\section*{Hildebrand conditions for a Fumi--Tosi fit at finite temperature}

A Fumi--Tosi fit determines the repulsive part of an ionic pair potential from the lattice spacing and the thermoelastic coefficients of a crystal at temperature $T$. The potential gives the energy $U$ of a lattice at rest, whereas the data belong to a vibrating crystal. We first express the slope and the curvature of $U$ through the data, and then solve for two parameters of the repulsion. Answer each question marked \textbf{Predict} before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The crystal has the rock-salt structure and is in equilibrium under a hydrostatic pressure $P$. Extensive quantities are counted per ion pair. With nearest-neighbour distance $r$, the cubic cell has edge $a=2r$ and holds four pairs, so the volume per pair is $v=2r^3$.
\item The Helmholtz free energy $f(v,T)$ has continuous third derivatives near the state of interest, and the isothermal compressibility is positive and finite there.
\item Near that state the vibrational energy is independent of volume (Hildebrand's premise). The internal energy is then
\begin{equation}
E(v,T)=U(v)+E_{\mathrm{vib}}(T),
\label{eq:premise}
\end{equation}
where $U$ is the energy of the ions at rest on their sites, measured from that of the separated ions.
\end{enumerate}

The isothermal compressibility $K$ and the volume expansivity $\beta$ are
\begin{equation}
K=-\frac1v\left(\frac{\partial v}{\partial P}\right)_T,
\qquad
\beta=\frac1v\left(\frac{\partial v}{\partial T}\right)_P .
\label{eq:defs}
\end{equation}
We write $U_v$ and $U_{vv}$ for derivatives of the static energy with respect to $v$, and $U'$ and $U''$ for derivatives with respect to $r$.

\medskip\noindent\textbf{Predict.} If the vibrational energy does not change with volume, can the vibrations still exert a pressure?

\medskip\noindent\textbf{Answer.} They can, through the entropy. Take $N$ ion pairs with six classical harmonic modes per pair, and let $\omega_j(v)$ be the frequency of mode $j$. Their free energy per pair is
\begin{equation}
f=U(v)+\frac{k_BT}{N}\sum_j\ln\frac{\hbar\omega_j(v)}{k_BT}.
\end{equation}
The relations $E=f-T(\partial f/\partial T)_v$ and $P=-(\partial f/\partial v)_T$ give
\begin{equation}
E=U(v)+6k_BT,
\qquad
P=-U_v-\frac{k_BT}{N}\sum_j\frac{d\ln\omega_j}{dv}.
\end{equation}
The frequencies drop out of the energy, so this system satisfies premise 3, but they remain in the pressure. The steps below use premises 1--3 and need no knowledge of the frequencies.

\subsection*{2. The slope of the static energy}

\noindent\textbf{Predict.} Which thermodynamic derivative isolates $U_v$? At zero pressure, is $U_v$ positive, zero or negative for a crystal that expands on heating?

\medskip\noindent\textbf{Answer.} By Eq.~\eqref{eq:premise}, $(\partial E/\partial v)_T=U_v$. The fundamental relation $dE=T\,dS-P\,dv$, with $S$ the entropy, gives the same derivative as $T(\partial S/\partial v)_T-P$. Equality of the mixed second derivatives of $f$ gives the Maxwell relation $(\partial S/\partial v)_T=(\partial P/\partial T)_v$. Therefore
\begin{equation}
U_v=T\left(\frac{\partial P}{\partial T}\right)_v-P .
\label{eq:energy}
\end{equation}
To express the derivative through the data, use Eq.~\eqref{eq:defs} to write $dv=v(\beta\,dT-K\,dP)$ and set $dv=0$:
\begin{equation}
\left(\frac{\partial P}{\partial T}\right)_v=\frac{\beta}{K}.
\label{eq:isochore}
\end{equation}
Substitution yields the Hildebrand equation of state,
\begin{equation}
U_v=\frac{T\beta}{K}-P .
\label{eq:first}
\end{equation}
For $P=0$, $T>0$ and $\beta>0$ the slope is positive. The crystal sits where the static energy rises with volume, and the inward pull of the lattice balances the thermal pressure $T\beta/K$.

\subsection*{3. The curvature of the static energy}

\noindent\textbf{Predict.} A second condition follows by differentiating with respect to volume. May we set $P=0$ first?

\medskip\noindent\textbf{Answer.} We may not, because the pressure changes with volume along an isotherm. Differentiate Eq.~\eqref{eq:energy} at fixed $T$ with $P$ kept, and exchange the order of the derivatives, as premise 2 allows:
\begin{equation}
U_{vv}=T\left[\frac{\partial}{\partial T}\left(\frac{\partial P}{\partial v}\right)_T\right]_v-\left(\frac{\partial P}{\partial v}\right)_T .
\end{equation}
By Eq.~\eqref{eq:defs}, $(\partial P/\partial v)_T=-1/(vK)$. Its temperature derivative at fixed $v$ is $(\partial K/\partial T)_v/(vK^2)$, so
\begin{equation}
vU_{vv}=\frac1K+\frac{T}{K^2}\left(\frac{\partial K}{\partial T}\right)_v .
\label{eq:curv}
\end{equation}

\noindent\textbf{Predict.} Suppose the data give $K$ as a function of $T$ and $P$. Which term must be added to $(\partial K/\partial T)_P$ to obtain the derivative at fixed volume?

\medskip\noindent\textbf{Answer.} Heating at fixed volume changes the pressure at the rate given by Eq.~\eqref{eq:isochore}, and that change acts on $K$ too. The chain rule gives
\begin{equation}
\left(\frac{\partial K}{\partial T}\right)_v=\left(\frac{\partial K}{\partial T}\right)_P+\frac{\beta}{K}\left(\frac{\partial K}{\partial P}\right)_T ,
\end{equation}
and Eq.~\eqref{eq:curv} becomes
\begin{equation}
vU_{vv}=\frac1K\left[1+\frac TK\left(\frac{\partial K}{\partial T}\right)_P+\frac{T\beta}{K^2}\left(\frac{\partial K}{\partial P}\right)_T\right].
\label{eq:second}
\end{equation}

\subsection*{4. From volume to distance}

\noindent\textbf{Predict.} Since $v\propto r^3$, we have $rU'=3vU_v$. Is $r^2U''$ then equal to $9v^2U_{vv}$?

\medskip\noindent\textbf{Answer.} There is a further term, because $v$ is not linear in $r$. From $dv/dr=3v/r$ and $d^2v/dr^2=6v/r^2$,
\begin{equation}
rU'=3vU_v,
\qquad
r^2U''=9v^2U_{vv}+6vU_v .
\label{eq:chain}
\end{equation}
By Eq.~\eqref{eq:first} the further term is
\begin{equation}
6vU_v=\frac{9v}{K}\cdot\frac23\,(\beta T-PK).
\end{equation}
All differentiations are now done, so we may set $P=0$. Let $r_0$ be the zero-pressure spacing at temperature $T$, and evaluate $v$, $K$, $\beta$ and the derivatives of $K$ in that state. Inserting Eqs.~\eqref{eq:first} and \eqref{eq:second} into Eq.~\eqref{eq:chain} gives the two \emph{Hildebrand conditions}, valid under premises 1--3:
\begin{equation}
r_0U'(r_0)=\frac{3vT\beta}{K}\equiv G_1,
\label{eq:H1}
\end{equation}
\begin{equation}
r_0^2U''(r_0)=\frac{9v}{K}\left[1+\frac TK\left(\frac{\partial K}{\partial T}\right)_P+\frac{T\beta}{K^2}\left(\frac{\partial K}{\partial P}\right)_T+\frac23\beta T\right]\equiv G_2 .
\label{eq:H2}
\end{equation}
For $\beta\neq0$ define two pure numbers, the second being the pressure derivative of the bulk modulus $B=1/K$:
\begin{equation}
\delta=\frac{1}{\beta K}\left(\frac{\partial K}{\partial T}\right)_P,
\qquad
B_P=-\frac1{K^2}\left(\frac{\partial K}{\partial P}\right)_T .
\end{equation}
The second condition then reads
\begin{equation}
G_2=\frac{9v}{K}\left[1+\beta T\left(\delta-B_P+\frac23\right)\right].
\label{eq:compact}
\end{equation}
Thus $\delta$ and $B_P$ enter through their difference. Dropping the terms that carry the factor $T$ leaves the static conditions $G_1=0$ and $G_2=9v/K$.

\subsection*{5. The Born--Mayer--Huggins energy}

As a further premise, let $U$ be a sum of pair energies. For ions $i$ and $j$ at distance $r_{ij}$,
\begin{equation}
\phi_{ij}=\frac{z_iz_jq^2}{4\pi\varepsilon_0r_{ij}}
+b\,c_{ij}\exp\left(\frac{\sigma_i+\sigma_j-r_{ij}}{\rho}\right)
-\frac{C_{ij}}{r_{ij}^6}-\frac{D_{ij}}{r_{ij}^8}.
\end{equation}
Here $q$ is the elementary charge, $z_i=\pm1$, $b$ is an energy, $\sigma_i$ is an ionic radius and $\rho$ is a range common to all pairs. We take the Pauling factors for eight outer electrons, $c_{ij}=1+z_i/8+z_j/8$, so that $c_{+-}=1$, $c_{++}=5/4$ and $c_{--}=3/4$. The dispersion coefficients $C_{ij}$ and $D_{ij}$ and the difference $\Delta=\sigma_--\sigma_+$ are fixed beforehand. The repulsion acts between first and second neighbours, and the other terms act between all pairs.

Each distance in the lattice is a fixed multiple of $r$, so each power law keeps its exponent when summed:
\begin{equation}
U(r)=-\frac{Mq^2}{4\pi\varepsilon_0r}-\frac{C}{r^6}-\frac{D}{r^8}+R(r).
\label{eq:U}
\end{equation}
The constants $C$ and $D$ are the lattice-summed dispersion coefficients per ion pair, and $R$ is the repulsive energy. The Madelung constant of rock salt, referred to $r$, follows from Benson's series:
\begin{equation}
M=12\pi\sum_{m,n=1,3,5,\dots}\operatorname{sech}^2\left(\frac\pi2\sqrt{m^2+n^2}\right)=1.74756.
\end{equation}

\noindent\textbf{Predict.} Each ion has six unlike neighbours at $r$ and twelve like neighbours at $\sqrt2\,r$. How many bonds of each kind belong to one ion pair?

\medskip\noindent\textbf{Answer.} Each bond is shared by two ions, which leaves six unlike bonds, six cation--cation bonds and six anion--anion bonds. With the prefactor $A=b\exp[(\sigma_++\sigma_-)/\rho]$,
\begin{equation}
R(r)=A\left[6e^{-r/\rho}+6\left(\tfrac54e^{-\Delta/\rho}+\tfrac34e^{\Delta/\rho}\right)e^{-\sqrt2\,r/\rho}\right].
\label{eq:R}
\end{equation}
The unknowns are $A$ and $\rho$. Adding a length $\lambda$ to both radii while multiplying $b$ by $e^{-2\lambda/\rho}$ leaves each pair energy unchanged. A value of $b$ therefore follows from $A$ and $\rho$ once the sum of the radii has been chosen.

\subsection*{6. Solving for the prefactor and the range}

Define the positive energies $E_M=Mq^2/(4\pi\varepsilon_0r_0)$, $E_6=C/r_0^6$ and $E_8=D/r_0^8$. Acting on a term proportional to $r^{-n}$, the operator $r\,d/dr$ multiplies it by $-n$, and $r^2d^2/dr^2$ multiplies it by $n(n+1)$. Inserting Eq.~\eqref{eq:U} into Eqs.~\eqref{eq:H1} and \eqref{eq:H2} and moving the known terms to the right gives
\begin{equation}
-r_0R'(r_0)=E_M+6E_6+8E_8-G_1\equiv W_1,
\label{eq:W1}
\end{equation}
\begin{equation}
r_0^2R''(r_0)=G_2+2E_M+42E_6+72E_8\equiv W_2 .
\label{eq:W2}
\end{equation}
Put $x=r_0/\rho$ and $d=\Delta/r_0$. The ratio of second-neighbour to first-neighbour repulsion at $r_0$ is
\begin{equation}
s(x)=\tfrac54e^{-y_+}+\tfrac34e^{-y_-},
\qquad
y_\pm=(\sqrt2-1\pm d)\,x .
\end{equation}
Differentiate Eq.~\eqref{eq:R} with respect to $r$ at fixed $\rho$ and $\Delta$. Each derivative brings down $-1/\rho$ from the first-neighbour term and $-\sqrt2/\rho$ from the second-neighbour term, so
\begin{equation}
Axe^{-x}(1+\sqrt2\,s)=\frac{W_1}{6},
\qquad
Ax^2e^{-x}(1+2s)=\frac{W_2}{6} .
\label{eq:pair}
\end{equation}
Positive $A$ and $\rho$ thus require $W_1>0$ and $W_2>0$, which we now suppose.

\medskip\noindent\textbf{Predict.} How can one unknown be removed, and can the remaining equation have more than one solution?

\medskip\noindent\textbf{Answer.} Both equations are proportional to $A$, so their ratio is free of it:
\begin{equation}
\Phi(x)\equiv x\,\frac{1+2s(x)}{1+\sqrt2\,s(x)}=\frac{W_2}{W_1}\equiv Q .
\label{eq:root}
\end{equation}
Since $s>0$, the fraction multiplying $x$ lies between $1$ and $\sqrt2$. Hence $\Phi(Q/\sqrt2)<Q<\Phi(Q)$, and by continuity a root lies between $Q/\sqrt2$ and $Q$. To count the roots, form the logarithmic derivative:
\begin{equation}
\frac{d\ln\Phi}{d\ln x}=1+\frac{(2-\sqrt2)\,x\,ds/dx}{(1+2s)(1+\sqrt2\,s)} .
\end{equation}
The function $ye^{-y}$ has its maximum $1/e$ at $y=1$, so
\begin{equation}
-x\frac{ds}{dx}=\tfrac54y_+e^{-y_+}+\tfrac34y_-e^{-y_-}\le\frac2e .
\end{equation}
The denominator $(1+2s)(1+\sqrt2\,s)$ exceeds $1$, and therefore
\begin{equation}
\frac{d\ln\Phi}{d\ln x}\ge1-\frac{2(2-\sqrt2)}{e}>0 .
\end{equation}
Thus $\Phi$ increases strictly for $x>0$, and the root is unique. With that root, the first of Eqs.~\eqref{eq:pair} completes the fit:
\begin{equation}
\rho=\frac{r_0}{x},
\qquad
A=\frac{W_1e^{x}}{6x\,(1+\sqrt2\,s)} .
\label{eq:fit}
\end{equation}

\subsection*{7. Illustration: a model of KCl at 298 K}

We use two compiled values for KCl: the lattice constant $a=6.29$~\AA\ at 300~K (Wikipedia) and the bulk modulus $B=18.2$~GPa (Toher 2017). The model adopts them as the lattice constant and the isothermal modulus $1/K$ at $T=298$~K and $P=0$. Its other parameters are assumed: $\beta=0.00011$~K$^{-1}$, $\delta=6$, $B_P=5$, $C=300$~eV\,\AA$^6$, $D=350$~eV\,\AA$^8$ and $\Delta=0.1$~\AA. The results below are those of this model.

The geometry gives $r_0=3.145$~\AA\ and $v=62.21$~\AA$^3$, so that $9v/K=63.61$~eV. The product $\beta T$ is $0.0328$, and the bracket in Eq.~\eqref{eq:compact} is $1.055$. The attractive energies are $E_M=8.001$~eV, $E_6=0.310$~eV and $E_8=0.0366$~eV.

\medskip\noindent\textbf{Predict.} Will the Hildebrand conditions give a larger or a smaller $\rho$ than the static conditions applied to the same $r_0$ and $K$?

\medskip\noindent\textbf{Answer.} They give a smaller $\rho$. The positive $G_1$ lowers $W_1$, and a bracket above $1$ raises $W_2$. Both changes raise $Q$, hence $x$, because $\Phi$ is increasing. Equations~\eqref{eq:W1}, \eqref{eq:W2}, \eqref{eq:root} and \eqref{eq:fit} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Hildebrand conditions & Static conditions\\
\hline
$G_1$ (eV) & 0.695 & 0\\
$G_2$ (eV) & 67.08 & 63.61\\
$W_1$ (eV) & 9.46 & 10.15\\
$W_2$ (eV) & 98.74 & 95.26\\
$Q$ & 10.44 & 9.38\\
$x$ & 10.28 & 9.16\\
$s$ & 0.0275 & 0.0436\\
$\rho$ (\AA) & 0.306 & 0.343\\
$A$ (keV) & 4.30 & 1.66\\
\hline
\end{tabular}
\end{center}

The static conditions put the minimum of $U$ at $r_0$. By Eq.~\eqref{eq:first}, a crystal with that potential and the same $\beta/K$ would need an external pressure $T\beta/K=0.597$~GPa to keep the spacing $r_0$ at 298~K. The Hildebrand fit, with $\rho=0.306$~\AA\ and $A=4.30$~keV, has its local minimum, $U'=0$, at the shorter distance $3.114$~\AA. The thermal pressure then holds the model crystal at $r_0=3.145$~\AA\ with no external load.

The plot below shows the static energy $U(r)$ of both fits to the same $r_0$ and $K$, each measured from its own value at $r_0$. The static fit is flat at $r_0$, whereas the Hildebrand fit for $T=298$ K has its minimum 0.031 Å further in and passes through $r_0$ with the slope $G_1/r_0=0.221$ eV/Å of the tangent drawn. This slope is the inward pull of the lattice that balances the thermal pressure.

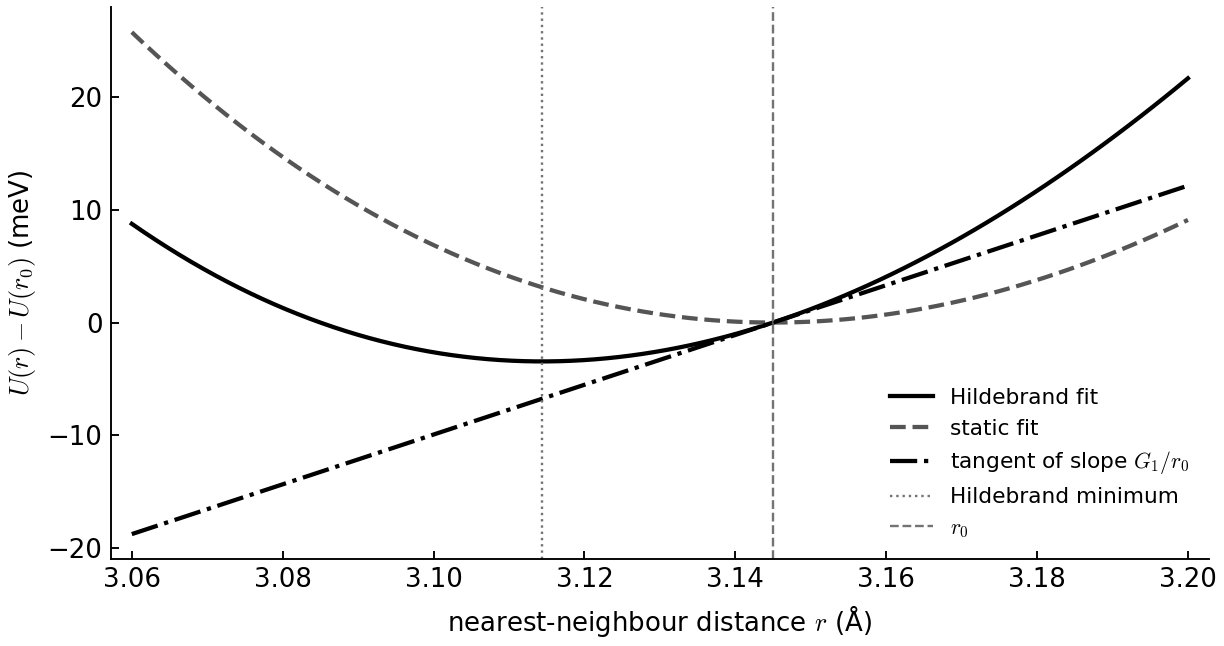

